# Margin comments on the generalised hull and the energy a field leaves behind

**The claim under comment.** A phase above the zero-field convex hull can be an equilibrium phase under a field $Y$ exactly when it lies on the lower hull that has the conjugate variable $X$ as a further axis. The strength of the field then has a lower bound, set by the energy above the zero-field hull and the change in $X$.

## 1. On "the hull": two minimisations

Take a finite list of phases $j$ at zero temperature. Per atom, phase $j$ has composition $x_j$ (a vector of independent atomic fractions), a value $X_j$ of an extra extensive variable, and energy $E_j$. Comments 1 to 6 treat these values as fixed, whatever the field.

A mixture puts a fraction $\lambda_j\ge 0$ of the atoms into phase $j$, with $\sum_j\lambda_j=1$. Energies of the boundaries between phases are left out, so a mixture has

$$x_\lambda=\sum_j\lambda_jx_j,\qquad X_\lambda=\sum_j\lambda_jX_j,\qquad E_\lambda=\sum_j\lambda_jE_j .$$

The zero-field hull fixes composition and leaves $X$ free:

$$E_0(x)=\min\{E_\lambda:\ x_\lambda=x\}.$$

The generalised hull fixes both:

$$E_1(x,X)=\min\{E_\lambda:\ x_\lambda=x,\ X_\lambda=X\}.$$

Both minima exist, because a continuous function is minimised over a closed and bounded set of fractions. The second minimum runs over a subset of the mixtures in the first, so $E_1(x,X)\ge E_0(x)$. For phase $i$ define the energy above the zero-field hull,

$$\Delta_i=E_i-E_0(x_i)\ge 0 .$$

The distance to the generalised hull, $E_i-E_1(x_i,X_i)$, is at most $\Delta_i$. It can vanish while $\Delta_i>0$, and this is the case of interest.

## 2. On "the potential is $E-YX$"

Let the sample exchange $X$ with a reservoir of constant field $Y$, the total $X$ being conserved. When the sample gains $dX$, the reservoir loses it and its energy changes by $-Y\,dX$. The total energy is therefore, up to a constant, $E-YX$. Equilibrium at fixed composition minimises this potential over all mixtures.

For volume, $X=V$ and $Y=-p$, so the potential is the enthalpy $E+pV$.

## 3. On "equilibrium under a field, hence on the hull"

Suppose phase $i$ is an equilibrium phase at some $Y$. Then every mixture with $x_\lambda=x_i$ obeys

$$E_i-YX_i\le E_\lambda-YX_\lambda .$$

Among these mixtures select those with $X_\lambda=X_i$. The field terms cancel and $E_i\le E_\lambda$ remains. Hence $E_i=E_1(x_i,X_i)$, and the phase lies on the generalised hull.

## 4. On "on the hull, hence equilibrium under a field"

This direction needs a supporting plane that is not vertical, since a vertical plane defines no finite field. For a finite list of phases, Farkas' lemma supplies one.

Form for each phase the vector $(x_j-x_i,\ X_j-X_i,\ E_j-E_i)$. By the lemma, one of two statements holds.

- **(a)** There are weights $w_j\ge 0$ for which the weighted sum of these vectors is $(0,0,-1)$.
- **(b)** There are $(m,s,t)$ with $t>0$ such that, for all $j$,
$$m\cdot(x_j-x_i)+s(X_j-X_i)+t(E_j-E_i)\ge 0 .$$

In case (a) the weights are not all zero. Dividing them by their sum gives a mixture with composition $x_i$, value $X_i$ and energy below $E_i$. That contradicts $E_i=E_1(x_i,X_i)$, so (b) holds.

The condition $t>0$ is what excludes the vertical plane. Divide by $t$ and set $\mu=-m/t$, $Y=-s/t$:

$$E_j-YX_j-\mu\cdot x_j\ \ge\ E_i-YX_i-\mu\cdot x_i\quad\text{for all }j .$$

Average this over any mixture with $x_\lambda=x_i$. The $\mu$ terms cancel, leaving $E_\lambda-YX_\lambda\ge E_i-YX_i$. Phase $i$ is an equilibrium phase at this $Y$. If $\Delta_i>0$, then $Y\neq 0$, because at $Y=0$ the zero-field products have lower energy.

## 5. On "an" or "the" equilibrium phase

Lying on the hull secures a tie at worst. To be the sole equilibrium phase at some field, $i$ must be a vertex: no mixture of the *other* phases has composition $x_i$, value $X_i$ and energy at most $E_i$.

*A vertex suffices.* Let $\delta>0$ be the smallest excess over $E_i$ among mixtures of the other phases at $(x_i,X_i)$, or any positive number if there are no such mixtures. Lower the energy of every other phase by $\delta$. Phase $i$ is still on the hull, so comment 4 supplies $\mu$ and $Y$ for the lowered energies. Restoring the energies makes each inequality with $j\ne i$ strict by at least $\delta$. A mixture of composition $x_i$ then lies above phase $i$ in potential by at least $\delta(1-\lambda_i)$.

*A vertex is needed.* If $i$ is on the hull but is no vertex, some mixture of other phases has the same $x$, $X$ and $E$. It has the same potential at every $Y$, and the tie is never broken.

## 6. On "the field needed"

Let the zero-field products of $i$ be a mixture that attains $E_0(x_i)$, and let $X_0$ be its value of $X$. If $i$ is an equilibrium phase at $Y$, these products cannot have lower potential:

$$E_i-YX_i\le E_0(x_i)-YX_0\quad\Longrightarrow\quad Y\,(X_i-X_0)\ge\Delta_i .$$

For $\Delta_i>0$ three things follow: $X_i\ne X_0$, the field has the sign of $X_i-X_0$, and

$$\boxed{\,|Y|\ \ge\ \frac{\Delta_i}{|X_i-X_0|}\,}$$

For volume this reads $p\ge\Delta_i/(V_0-V_i)$ for a phase denser than its products. A phase less dense than its products would require negative pressure.

The bound is necessary. It is not sufficient, because the field may favour a third competitor. Three phases of one composition show this: an open phase O with volume $V_O$ and energy 0, phase $i$ with $V_i$ and $\Delta_i$, and a compact phase C with $V_C$ and $E_C$, where $V_O>V_i>V_C$. Comparing enthalpies, $i$ is an equilibrium phase for $p_{\rm lo}\le p\le p_{\rm hi}$, with

$$p_{\rm lo}=\frac{\Delta_i}{V_O-V_i},\qquad p_{\rm hi}=\frac{E_C-\Delta_i}{V_i-V_C}.$$

Put the difference over a common denominator:

$$p_{\rm hi}-p_{\rm lo}=\frac{V_O-V_C}{(V_O-V_i)(V_i-V_C)}\left[E_C\,\frac{V_O-V_i}{V_O-V_C}-\Delta_i\right].$$

The first term in brackets is the energy at $V_i$ on the straight line from O to C. The pressure window exists exactly when $i$ lies on or below that line, which is the hull criterion again. The bound supplies the lower edge of the window and says nothing about the upper one.

## 7. On phases that yield to the field

A compressible phase is a curve $E_j(V)$, not a point. Let the curve be differentiable, with its minimum $E_j^0$ at an interior volume $V_j^0$. Which point of the curve must lie on the hull?

It cannot be the relaxed point if $\Delta_i>0$, where $\Delta_i$ now refers to relaxed phases. For that point to minimise $E_i(V)+pV$, the derivative there must vanish. Since $dE_i/dV=0$ at $V_i^0$, this gives $p=0$, where the products have lower energy. The state that must lie on the hull is the compressed one, with volume $V_i(p)$.

The bound changes accordingly. The relaxed zero-field products, with energy $E_0$ and volume $V_0$, remain an admissible competitor at pressure $p$, so

$$E_i(V_i(p))+pV_i(p)\le E_0+pV_0 .$$

Also $E_i(V_i(p))\ge E_i^0=E_0+\Delta_i$. Together,

$$p\,[V_0-V_i(p)]\ \ge\ \Delta_i .$$

The volume of $i$ is taken at the field, and that of the products at zero field.

For a crossing pressure, take the quadratic model

$$E_j(V)=E_j^0+\frac{K_j}{2V_j^0}(V-V_j^0)^2 ,$$

with bulk modulus $K_j$ at zero pressure and $p<K_j$. Setting the derivative of $E_j(V)+pV$ to zero gives $V_j(p)=V_j^0(1-p/K_j)$. Inserting this gives the enthalpy

$$h_j(p)=E_j^0+pV_j^0-\frac{p^2V_j^0}{2K_j}.$$

Let an open phase O and a dense phase D of one composition have $E_D^0-E_O^0=\Delta$. Write $a=V_O^0-V_D^0$ and $b=V_O^0/K_O-V_D^0/K_D$, both taken positive. Equality of enthalpies means $\Delta=ap-\tfrac12bp^2$. If $a^2>2b\Delta$, the smaller root is

$$p_c=\frac{2\Delta}{a+\sqrt{a^2-2b\Delta}} .$$

The square root is smaller than $a$, so $p_c>\Delta/a$: here the greater yielding of the open phase raises the crossing pressure.

## 8. On small spheres as a "field"

Consider one sphere of radius $r$ that may adopt phase $i$ or its zero-field product, a single phase 0 of the same composition. Let both have atomic volume $v$, and let the surface energies $\gamma_i$ and $\gamma_0$ be independent of $r$. The sphere holds $4\pi r^3/(3v)$ atoms, so its area per atom is

$$\frac{4\pi r^2}{4\pi r^3/(3v)}=\frac{3v}{r}.$$

The energy per atom is $E_j+3v\gamma_j/r$. This has the form $E_j-YX_j$ with $X_j=v\gamma_j$ and $Y=-3/r$. The area itself would not serve as $X$: it is equal for the two phases, and its difference is zero.

With $\Delta\gamma=\gamma_0-\gamma_i>0$, the bound becomes $3/r\ge\Delta_i/(v\,\Delta\gamma)$, or

$$r\le r^*=\frac{3v\,\Delta\gamma}{\Delta_i}.$$

With two competitors the bound is also sufficient. A minimum field has become a maximum radius.

If the atomic volumes differ, the radius changes in the transformation while the number of atoms $N$ does not. From $r_j=(3Nv_j/4\pi)^{1/3}$ the area per atom is $(36\pi/N)^{1/3}v_j^{2/3}$. Then $X_j=\gamma_jv_j^{2/3}$ and $Y=-(36\pi/N)^{1/3}$. When $\gamma_0v_0^{2/3}>\gamma_iv_i^{2/3}$, the crossover size is

$$N^*=36\pi\left[\frac{\gamma_0v_0^{2/3}-\gamma_iv_i^{2/3}}{\Delta_i}\right]^3 .$$

## 9. On "remnant"

Let phase $i$ form as an equilibrium phase at field $Y_f$. Remove the field, and suppose that no atom leaves the phase. For phases with fixed $X_j$, the potential of $i$ relative to its zero-field products is

$$D(Y)=\Delta_i-Y(X_i-X_0).$$

By comment 6, $D(Y_f)\le 0$, while $D(0)=\Delta_i$. The phase has become metastable without any change in itself, and the energy it retains has a ceiling:

$$\Delta_i\le Y_f\,(X_i-X_0).$$

A phase above this ceiling was not an equilibrium phase at $Y_f$. A phase below it may or may not have been; comparing its potential at $Y_f$ with that of all mixtures of its composition decides.

## 10. Illustration: diamond and cubic BN, with volume as $X$

The model spans compositions from carbon to BN, with equal numbers of B and N atoms. The coordinate $x$ is the fraction of atoms that are B or N. Each end has an open phase and a dense one, the dense ones being named diamond and cubic BN. A fifth phase, M, is a hypothetical dense compound halfway between. All energies and volumes in the table are assumed, and the results belong to the model. The volumes are first held fixed.

Energies are counted from the open phases, combined in proportion to composition. This subtracts a linear function of $x$, which shifts all mixtures of equal composition alike.

| Phase | $x$ | Volume (Å³/atom) | Energy (meV/atom) |
|---|---|---|---|
| open carbon | 0 | 8.8 | 0 |
| diamond | 0 | 5.7 | 25 |
| open BN | 1 | 9.0 | 0 |
| cubic BN | 1 | 5.9 | 40 |
| compound M | 1/2 | 5.8 | 60 |

No energy is negative, so the open phases form the zero-field hull and the last column lists $\Delta_i$ for the other three.

**The end members.** At $x=0$ and at $x=1$ each dense phase has one competitor, so the bound of comment 6 is also sufficient. Diamond is the equilibrium phase of carbon above

$$p_D=\frac{\Delta_D}{V_{\text{open C}}-V_D}=1.29\ \text{GPa},$$

and cubic BN that of BN above 2.07 GPa.

**The compound.** The zero-field products of M are equal parts of the two open phases, with mean volume 8.90 Å³ per atom. The bound asks for at least 3.10 GPa. At a chosen formation pressure of 5 GPa the ceiling of comment 9 is 96.7 meV per atom, and M lies below it.

M is nevertheless not an equilibrium phase at any pressure. Equal parts of diamond and cubic BN have its composition and its volume, but an energy lower by

$$\Delta_M-\tfrac12(\Delta_D+\Delta_Z)=27.5\ \text{meV per atom}.$$

The terms $pV$ cancel, so this difference is the same at every pressure. M passes the bound and fails the hull test.

Pressure is varied from zero to 5 GPa in the plot, which shows enthalpies at $x=1/2$ relative to equal parts of the two open phases, with all volumes held fixed. The line of M drops below the open phases at 3.10 GPa, but it runs parallel to that of diamond and cubic BN and stays 27.5 meV per atom above it. Between 1.29 and 2.07 GPa the lowest line is that of diamond with open BN.

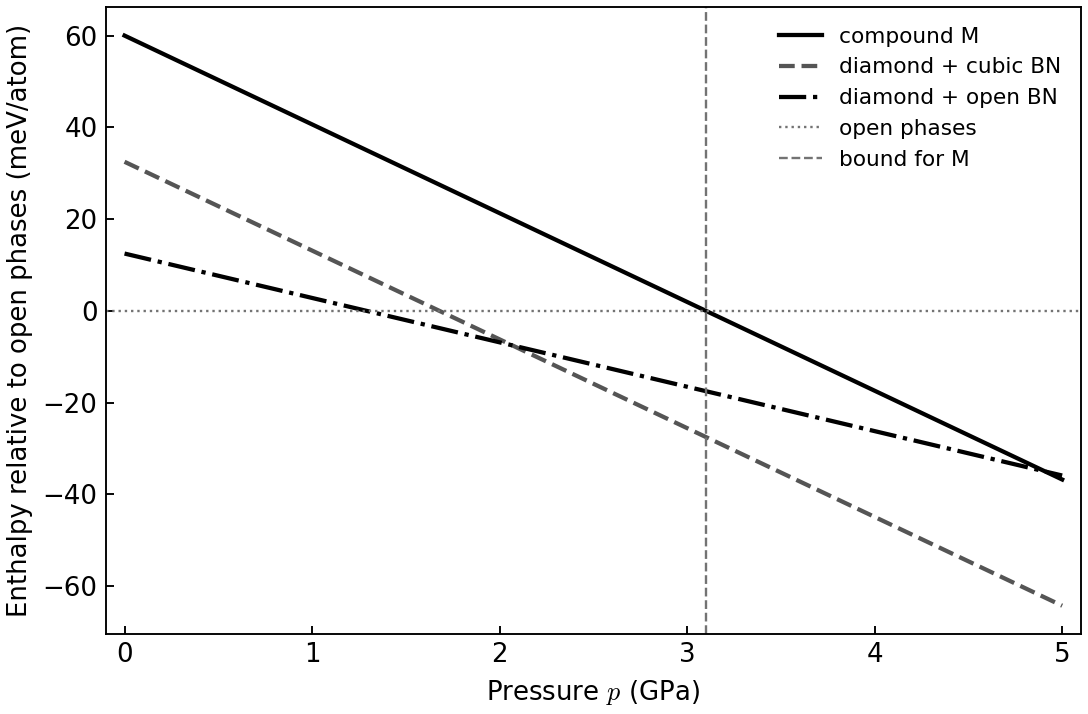

**What diamond retains.** At the formation pressure, diamond lies below open carbon in enthalpy by 71.7 meV per atom. After release without transformation, it lies above by 25 meV per atom.

**Letting carbon yield.** Now assign assumed bulk moduli of 40 GPa to open carbon and 400 GPa to diamond, and read the tabulated volumes as relaxed ones. The formula of comment 7 moves the crossing from 1.29 GPa to $p_c=$ 1.35 GPa. With the volume of diamond taken at $p_c$, the necessary bound is 1.28 GPa, which the crossing pressure satisfies.